# Why the plaquettes ignore a wrong end phase

Test run on the model chain: three sites per cell, two filled bands. I followed the filled states along a string of $k$ values and added up the phase, $\varphi$, which tells where the electrons sit. Then I spoiled the last point on purpose by giving its two states extra phases that add up to 0.7 rad. The answer moved by −0.7000 rad, so the whole mistake came through.

Would it also spoil the comparison between two neighbouring strings? I drew the overlaps for a short case.

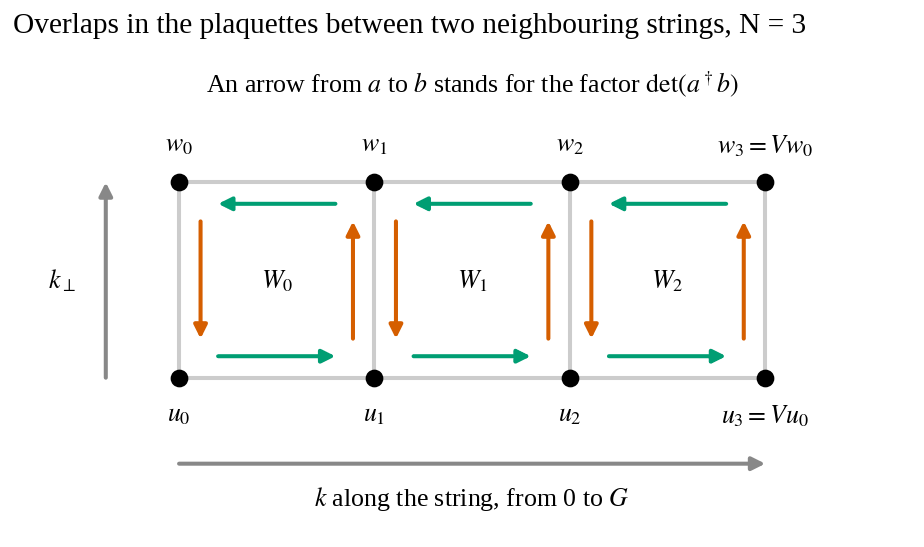

Each dot is the set of filled states at one $k$, with $u$ on the lower string and $w$ on the upper. Each arrow is a complex number, and only its angle matters here. The determinant adds up the phases of all the states in a set. If those at a dot gain $\beta$ in total, an arrow arriving there gains $\beta$ and an arrow leaving loses $\beta$.

So the rule is to count arrows in and arrows out. Along the bottom green row alone, $u_1$ and $u_2$ are balanced. $u_3$ has an arrival and no departure, while $u_0$ has the reverse. The label at the lower right repairs this: $V$ is a fixed matrix of phase factors, so $u_3 = Vu_0$ ties the two ends together and they can only change in step. My spoiled point had cut that tie.

Now include the orange arrows. At $u_3$ there is a way out, and the 0.7 rad should leave by it. To check, I add the angles of all three plaquettes, $W_0$ to $W_2$, ignoring whole turns.

With the correct end:

- The bottom green row gives $-\varphi_u$ and the top one, running backwards, $+\varphi_w$.
- Orange arrows on either side of an inner grey line are opposite, so their angles cancel. Two orange arrows have no such partner. Find them: they cancel each other, because $V$ acts on both strings alike and drops out of the overlap between them.

Total: $\varphi_w - \varphi_u$. The orange arrows have vanished from it.

With 0.7 rad added at $u_3$:

- green: $\varphi_w - \varphi_u + 0.7$
- orange: $0 - 0.7$

Total: $\varphi_w - \varphi_u$ again, with the correct $\varphi_u$.

So the orange arrows add nothing when the end is right, and exactly the missing correction when it is wrong. The same count works at every corner of every plaquette: one arrow in, one out. That is why each $W$ has an angle of its own, whatever phases the computer happened to give the states, while a single arrow has none.

For the phase of one string by itself there is no orange exit. There I still have to build the last point from the first.